# Choosing a Chebyshev degree for the Fermi function

Consider non-interacting electrons in a band from $-W$ to $W$, with $W=5$ eV. The Fermi function has its nearest poles where $e^{(E-\mu)/k_BT}=-1$, at $E=\mu\pm i\pi k_BT$.

Write complex energy as $E=W\cosh(\eta+i\varphi)$. Constant $\eta$ gives an ellipse with foci at the band edges, on which the Chebyshev polynomial $T_n(E/W)$ grows as $e^{n\eta}$. The series converges out to the nearest pole, so its coefficients decay as $e^{-n\eta}$, with $\eta$ taken at that pole.

For $k_BT\ll W$, summing the pole's contribution beyond degree $N$, with every oscillating factor set to 1, gives an error of about $(4/\pi)e^{-N\eta}$. Fixing this at $10^{-6}$ ties each $N$ to one ellipse:

$$\eta=\frac{14.06}{N}$$

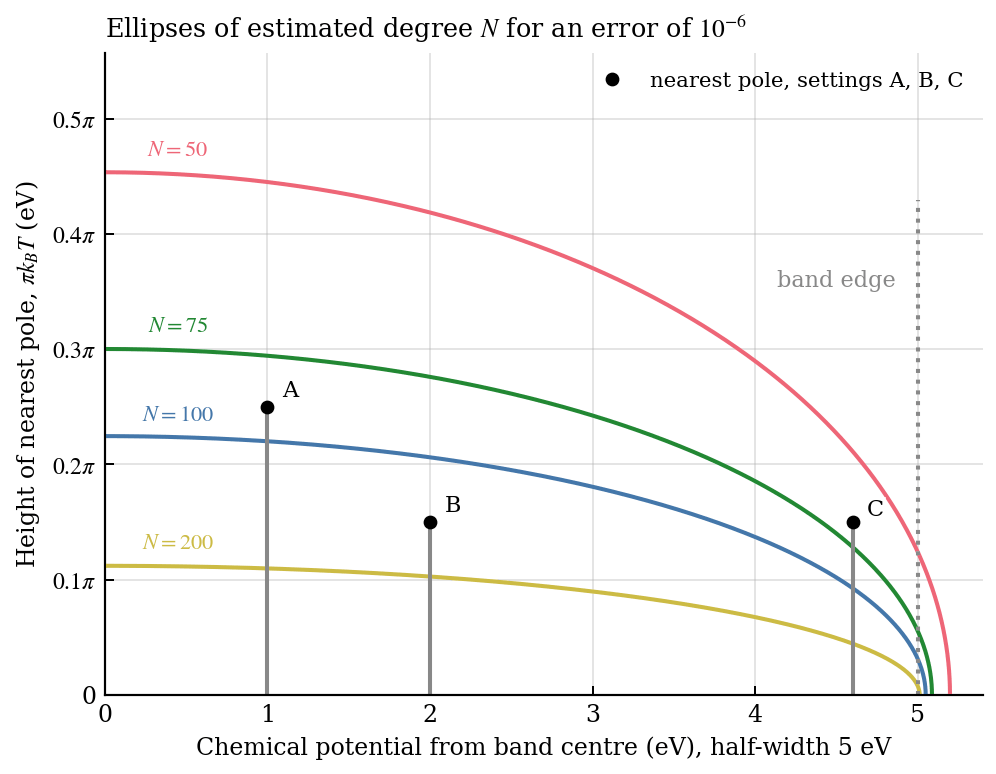

A degree suffices, by this estimate, when the pole lies on or outside its ellipse. B and C share one temperature; for C, choose the degree on the curve just beneath its dot.

Suppose the budget is $N=100$. Extend B's stem to the blue curve: $k_BT$ must rise from 0.15 to about 0.21 eV. To keep 0.15 eV, raise the degree instead. At fixed $\mu$ inside the band, height scales nearly as $1/N$, so $N\approx100\times0.21/0.15=140$.